Dear colleague,

A DRAM rank that needs $N$ refresh commands to reach all its rows, and must reach each row once per window $T_W$, can space those commands by at most $T_W/N$ on average. If each command blocks the rank for a time $t_{\mathrm{RFC}}$, the blocked fraction of time is then $N\,t_{\mathrm{RFC}}/T_W$. Below I derive both statements, then work out what the spacing of the commands does to waiting times, to a finite measurement and to the change of window at high temperature. The last section puts in numbers for a model die above 85 °C.

## 1. Premises and notation

I write $r$ for $t_{\mathrm{RFC}}$ and $\tau$ for $t_{\mathrm{REFI}}$, the long-run average time from the start of one refresh command to the start of the next. The commands start at times $t_0<t_1<t_2<\dots$, and the average

$$\tau=\lim_{M\to\infty}\frac{t_M-t_0}{M}$$

is taken to exist. The premises are these.

1. **Coverage.** The rows are divided into $N$ groups, numbered $0$ to $N-1$, which together contain every row. Command $k$ refreshes the group whose number is the remainder of $k$ divided by $N$.
2. **Restoration.** A row in group $j$ is restored at a delay $s_j$ after its command starts, with $0\le s_j\le r$. The delay is the same at each visit. Rows in one group may have different delays; the argument then applies to each row with its own $s_j$.
3. **Retention.** The time between two successive restorations of a row by refresh must not exceed $T_W$. Restorations by ordinary reads and writes are not counted.
4. **Blocking.** From the start of a refresh command the rank accepts no other command for a time $r$. Hence $t_{k+1}-t_k\ge r$. Time lost in preparing the rank for refresh is not counted as blocked time.

These premises describe refresh of a whole rank, in which one command makes all banks unavailable together.

## 2. From the row requirement to the command spacing

Follow one row, in group $j$. If command $k$ refreshes it, the next command to do so is $k+N$, because the group numbers repeat after $N$ commands. The two restorations occur at $t_k+s_j$ and $t_{k+N}+s_j$. Their separation is

$$(t_{k+N}+s_j)-(t_k+s_j)=t_{k+N}-t_k .$$

The delay inside the command has cancelled. The retention premise for all rows therefore becomes a condition on the command times:

$$t_{k+N}-t_k\le T_W\qquad\text{for every } k\ge 0. \tag{1}$$

To obtain the average spacing, take $q$ complete rounds of $N$ commands. The total time is a telescoping sum of rounds, each bounded by (1):

$$t_{qN}-t_0=\sum_{p=0}^{q-1}\left(t_{(p+1)N}-t_{pN}\right)\le q\,T_W .$$

Divide by the number of spacings, $qN$:

$$\frac{t_{qN}-t_0}{qN}\le\frac{T_W}{N}.$$

As $q$ grows, the left side tends to $\tau$, since it runs through a subsequence of the averages that define $\tau$. Thus

$$\tau\le\frac{T_W}{N}. \tag{2}$$

The bound can be reached. Put the commands at $t_k=t_0+kT_W/N$. Then $t_{k+N}-t_k=T_W$ for every $k$, so (1) holds with equality and the average spacing is

$$\boxed{\,t_{\mathrm{REFI}}=\tau=\frac{T_W}{N}\,} \tag{3}$$

This is the distributed refresh interval: the longest average spacing that the retention premise permits, realised by evenly spaced commands.

The blocking premise sets a condition on this schedule. Each spacing must be at least $r$, so $T_W/N\ge r$, or

$$N r\le T_W. \tag{4}$$

Condition (4) is also necessary for any schedule. The $N$ spacings between $t_0$ and $t_N$ are each at least $r$, while their sum is at most $T_W$. If (4) fails, no ordering or shifting of the commands can satisfy all the premises.

## 3. The blocked fraction

Count the blocked time between $t_0$ and $t_M$. Commands $0$ to $M-1$ start in this stretch. Command $k$ blocks the rank from $t_k$ to $t_k+r$, and premise 4 gives $t_k+r\le t_{k+1}$. The blocked intervals therefore do not overlap, and the last one ends no later than $t_M$. Their total length is $Mr$, and the blocked fraction of the stretch is

$$\frac{Mr}{t_M-t_0}=\frac{r}{(t_M-t_0)/M}\;\longrightarrow\;\frac{r}{\tau}\qquad(M\to\infty).$$

The same limit results if the count ends between two commands. By (1) a single spacing is no longer than $T_W$, so moving the end point changes both the blocked time and the total time by at most $T_W$. Those changes vanish relative to a total time that grows without bound.

The long-run blocked fraction is therefore

$$f=\frac{t_{\mathrm{RFC}}}{t_{\mathrm{REFI}}}. \tag{5}$$

With (2) this gives $f\ge N r/T_W$ for every permitted schedule. At the longest permitted average spacing it becomes

$$\boxed{\,f=\frac{N\,t_{\mathrm{RFC}}}{T_W}\,} \tag{6}$$

This is the least refresh overhead compatible with the premises. Condition (4) is the statement that $f\le1$. From here on I take $f<1$, so that some time remains for data.

Equation (6) depends on the number of commands per window and on their duration, and not on their arrangement. Suppose all $N$ commands are issued back to back at the start of each window, and the rank is then left free until the next window. Again $t_{k+N}-t_k=T_W$, so the rows are equally well served, and again the blocked time per window is $Nr$. The overhead cannot tell the two schedules apart. To see what distribution buys, we need other quantities.

## 4. What even spacing changes

**Spacing.** Take a schedule that repeats with period $T_W$ and has $N$ commands in each period. Its $N$ spacings have mean $T_W/N$. The smallest of them is at most the mean and the largest is at least the mean, with equality when all are equal. The free stretch after a command is its spacing minus $r$. Even spacing thus makes the shortest free stretch as long as possible, and the longest free stretch as short as possible. Both then equal $\tau-r$.

**Waiting.** Let a single request arrive at a time that is uniformly distributed over the schedule and independent of it. Count the delay due to refresh alone, with no queue of other requests. Under even spacing, a request that arrives a time $x$ after the start of a command waits $r-x$ if $x<r$, and does not wait otherwise. Its mean wait is

$$\bar w_1=\frac1\tau\int_0^r(r-x)\,dx=\frac{r^2}{2\tau}=\frac{f\,r}{2}. \tag{7}$$

The last form has a direct reading: the request meets a blocked rank with probability $f$, and in that case waits $r/2$ on average.

Now join the commands in bunches of $q$, where $q$ divides $N$. Each bunch blocks the rank for $qr$, and bunches start at intervals of $q\tau$. The same integral gives

$$\bar w_q=\frac1{q\tau}\int_0^{qr}(qr-x)\,dx=\frac{q\,r^2}{2\tau}=q\,\bar w_1. \tag{8}$$

The probability of meeting a blocked rank is $qr/(q\tau)=f$, as before. The longest wait has grown from $r$ to $qr$, and the mean wait has grown by the same factor $q$. For one bunch per window, $q=N$.

Equation (7) does not require perfectly even spacing. If a free stretch follows each command, each command contributes $\int_0^r(r-x)\,dx=r^2/2$ to the time integral of the wait. With one command per $\tau$ on average, the mean is again $r^2/(2\tau)$. The penalty in (8) comes from blocks that touch, since a request caught in one block must then wait through the following ones as well.

## 5. Reading the overhead from a finite record

Suppose you record when the rank is blocked during a time $W$, starting at an arbitrary moment, and divide the blocked time $B$ by $W$. How far can this ratio lie from $f$ under even spacing?

Write $W=n\tau+w$, with $n$ a whole number and $0\le w<\tau$. The $n$ complete periods contain a blocked time $nr=fn\tau$, wherever the record starts. The remaining piece, of length $w$, contains a blocked time $b$. Subtracting $fW=fn\tau+fw$ gives

$$B-fW=b-fw .$$

For the upper limit, note that $b$ exceeds neither $w$ nor the blocked time $r$ of a whole period. Hence $b-fw\le\min(w,r)-fw$. This bound rises as $(1-f)w$ up to $w=r$ and falls as $r-fw$ beyond it. Its largest value is $r(1-f)$.

For the lower limit, consider the free time $a=w-b$ in the piece. It exceeds neither $w$ nor $\tau-r$. Then

$$fw-b=a-(1-f)w\le\min(w,\tau-r)-(1-f)w .$$

The right side is largest at $w=\tau-r$, where it equals $f(\tau-r)=r-fr=r(1-f)$. The two limits have the same size, so

$$\left|\frac BW-f\right|\le\frac{r(1-f)}{W}. \tag{9}$$

Divide by $f=r/\tau$ to obtain the relative deviation:

$$\frac{|B/W-f|}{f}\le\frac{\tau-r}{W}. \tag{10}$$

The relative deviation is thus bounded by the ratio of one free stretch to the length of the record.

For one bunch per window the period is $T_W$ and the block is $Nr$. The same steps replace $\tau-r$ in (10) by $T_W-Nr=N(\tau-r)$. A record shorter than that free stretch can fall wholly inside it and show no refresh at all, although $f$ is unchanged.

## 6. Commands that may be postponed

A controller may hold back a refresh while data are waiting. Let the nominal times be $t_0+k\tau$, and let command $k$ start late by $\delta_k$, where $0\le\delta_k\le D\tau$. Here $D$ is the largest permitted delay in units of the nominal spacing. The actual starts must still be at least $r$ apart.

The time between two visits to a group is now

$$t_{k+N}-t_k=N\tau+\delta_{k+N}-\delta_k\le(N+D)\tau .$$

Equality occurs when the first visit is punctual and the next has the full delay. If the controller is free to produce this case, condition (1) requires

$$\tau\le\frac{T_W}{N+D}. \tag{11}$$

The delays do not alter the average spacing. Their contribution to $(t_M-t_0)/M$ is at most $D\tau/M$ in size, which tends to zero. Equation (5) therefore still holds, and at the limit (11) the blocked fraction is

$$f_D=\frac{(N+D)\,r}{T_W}=\left(1+\frac DN\right)\frac{Nr}{T_W}. \tag{12}$$

The freedom to postpone is paid for by a relative increase $D/N$ in overhead. For $D=0$ we recover (3) and (6).

## 7. The same die with a shorter window

Let the die have a window $T_c$ up to a threshold temperature and a shorter window $T_h$ above it. The number of commands $N$ and the duration $r$ are taken to be the same on both sides. Equations (3) and (6) give

$$\frac{\tau_h}{\tau_c}=\frac{T_h}{T_c},\qquad \frac{f_h}{f_c}=\frac{T_c}{T_h}. \tag{13}$$

If the window is halved, the spacing is halved and the blocked fraction doubles. The mean wait (7), being $f r/2$, doubles too. The longest wait under even spacing stays at $r$.

The time left for data changes from $1-f_c$ to $1-f_h$. If the data rate during free time is the same on both sides, the ratio of the greatest average data rates is

$$\frac{1-f_h}{1-f_c}. \tag{14}$$

**During the crossing.** The fixed window of premise 3 does not say what to do while the temperature passes the threshold. For this step I replace it with a loss budget. A row uses up its permitted loss at the rate $1/T_c$ below the threshold and $1/T_h$ above it. Restoration resets the used share to zero, and the share must not exceed 1. At a fixed temperature this reproduces the window rule. I also set $s_j=0$ here, so that rows are restored when their command starts.

Issue each command when a share $1/N$ has been used since the preceding one. Then $N$ successive spacings use a share of 1, and each row returns to its turn within budget. At a fixed temperature the rule gives $\tau_c=T_c/N$ or $\tau_h=T_h/N$.

Suppose the temperature rises through the threshold when a fraction $\theta$ of a cool spacing has elapsed. The share used so far is $\theta\tau_c/T_c=\theta/N$. The remainder, $(1-\theta)/N$, is used at the hot rate and lasts $(1-\theta)T_h/N=(1-\theta)\tau_h$. That one spacing must therefore be

$$\theta\,\tau_c+(1-\theta)\,\tau_h, \tag{15}$$

and all later ones are $\tau_h$. The spacing (15) lies between $\tau_h$ and $\tau_c$, so it respects the blocking premise if $\tau_h$ does. Under the loss budget, no extra burst of refresh commands is needed at the crossing.

## 8. Numerical illustration above the threshold

Take a model die whose window is 64 ms up to 85 °C and 32 ms above. I assume $N=$ 8192 commands per window and a blocking time $t_{\mathrm{RFC}}=$ 350 ns, the same on both sides of the threshold. The results belong to this model die.

Above the threshold, equation (3) gives

$t_{\mathrm{REFI}}=T_W/N=$ 3906 ns.

The $N$ commands together block the rank for 2.87 ms in each window. This is less than the window, so condition (4) is met. Equation (6) gives the blocked fraction

$f=N\,t_{\mathrm{RFC}}/T_W=$ 8.96 %.

At or below the threshold, the same die has a spacing of 7812 ns and a blocked fraction of 4.48 %. By (14), the greatest average data rate above the threshold is 95.3 % of its value below.

The window $T_W$ is varied in the figure, which shows the blocked fraction (6) at fixed $N=$ 8192 for blocking times of 200, 350 and 500 ns. Between the two marked windows of the model die, each curve changes by a factor of two. The added overhead in percentage points is larger for a longer blocking time.

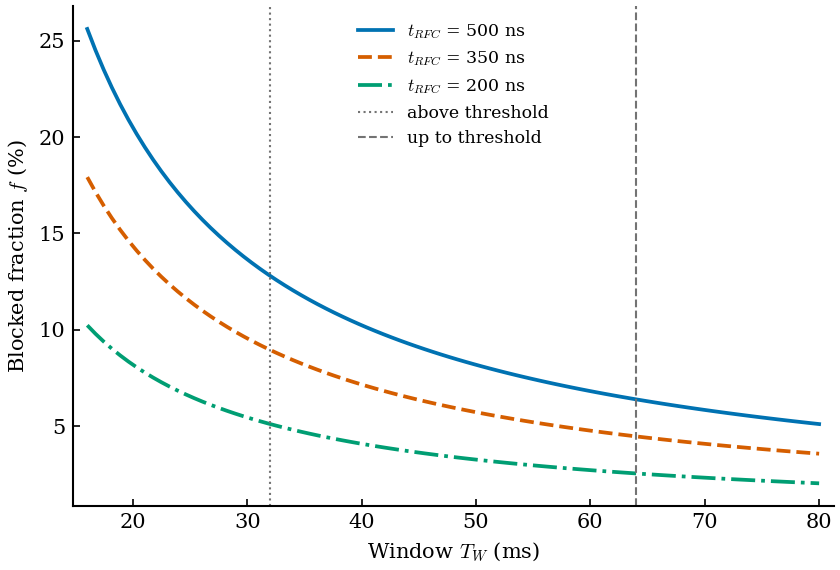

The arrangement of the commands in the hot window has the following effect.

| Quantity | Evenly spaced | One bunch per window |
|---|---|---|
| Blocked fraction | 8.96 % | 8.96 % |
| Longest wait | 350 ns | 2.87 ms |
| Mean wait | 15.7 ns | 0.128 ms |
| Longest free stretch | 3556 ns | 29.1 ms |

For a record of 1 ms, equation (10) bounds the relative deviation of the measured overhead by 0.356 % under even spacing. With one bunch per window, a record of that length fits inside the free stretch and can show no refresh.

Finally, assume that commands may be postponed by up to $D=$ 8 nominal spacings. Equation (11) then shortens the nominal spacing to 3902 ns, and (12) raises the blocked fraction from 8.960 % to 8.969 %.